# Reading an unfaulting barrier from a plot that doesn't show one

**Question:** My annealed silicon may contain faulted (Frank) interstitial loops about 60 nm in radius. Could heat alone unfault them at 900 °C? I need an energy barrier, but this plot only has energy per nm.

**Answer:** Measure areas. Height in eV/nm times width in nm gives eV, and the small grey tile shows how much area is worth 100 eV.

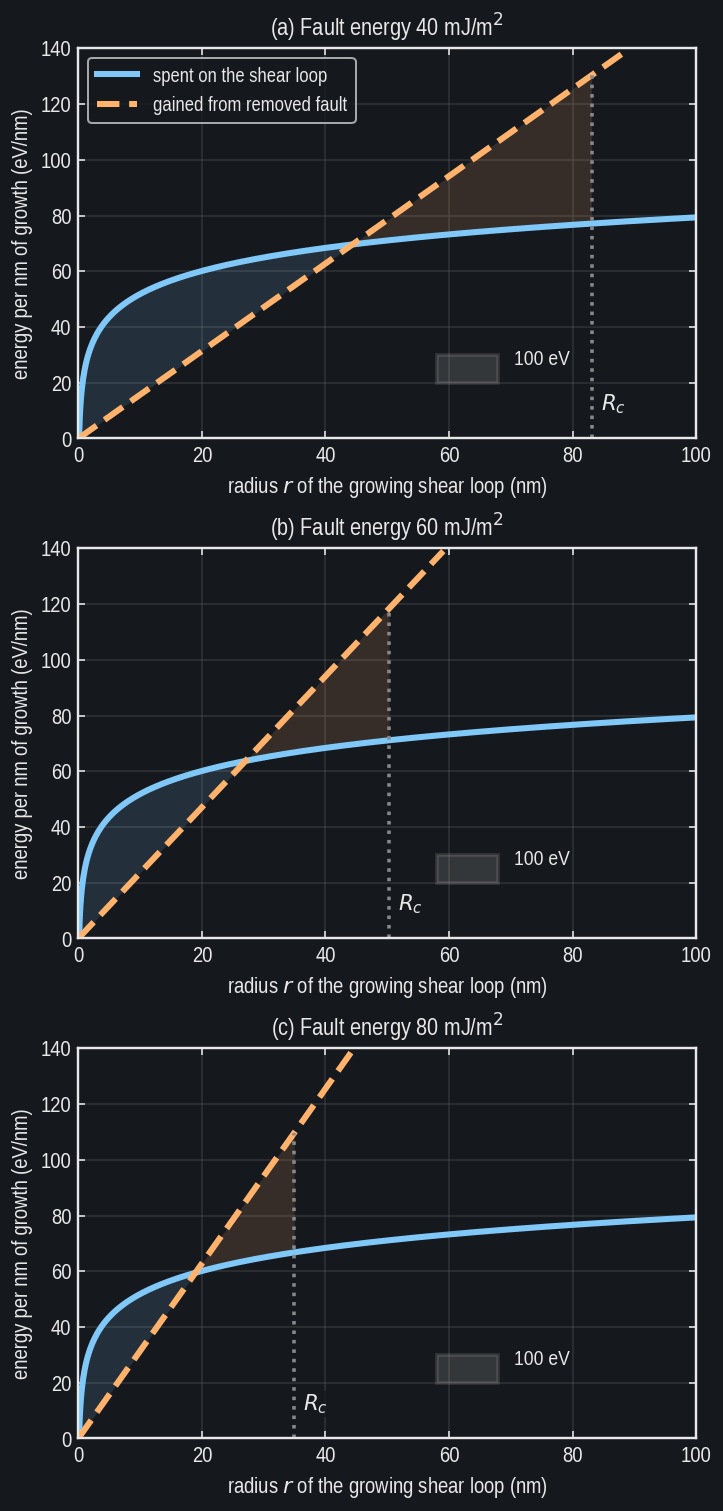

The curves come from an elastic model in which a circular shear loop starts at the centre of the fault and spreads outwards, erasing the fault as it goes. Blue shading is energy you must supply; orange shading is energy you get back. The net cost peaks where the curves cross, so **the barrier is the whole blue area**.

Take panel (b) and cut the blue region into strips, reading the gap between the curves at the middle of each:

| Strip (nm) | Gap (eV/nm) | Area (eV) |
|---|---:|---:|
| 0–10 | 32 | 320 |
| 10–20 | 21 | 210 |
| 20–27 | 7 | 49 |

That adds up to roughly 580 eV. Integrating the curves gives 539 eV. The strips overshoot mainly in the first 10 nm, where the gap bends most strongly.

**Is that good enough for a decision?** At 900 °C, $kT$ (Boltzmann constant times temperature) is about 0.10 eV, so a single grey tile is already worth about 1000 $kT$. Now judge how many tiles would fit into the blue region of panel (c), the smallest of the three. Thermal fluctuations won't drive this path in any of the panels, and no refinement of your strips will change that.

**Where does your 60 nm come in?** Use the dotted line, $R_c$. There the orange area has grown to equal the blue, so the faulted and unfaulted loops have equal energy. Find 60 nm on each horizontal axis. If it lies left of the dotted line, the faulted loop is the lower-energy state; if it lies right, the unfaulted one is. One panel gives a different verdict from the other two, so you need the fault energy before you can say which state is favoured.

The barrier, however, doesn't care about your loop's exact size. Once the radius exceeds the crossing, a larger loop only adds orange area, which arrives after the full blue price has been paid. A loop well beyond $R_c$ can therefore stay faulted.

So my answer is no for heat alone *along this path*. Unfaulting that starts at the loop's edge, or on contact with another dislocation, has its own barrier, which these areas don't give. If you see your loops unfault, those are the routes to examine.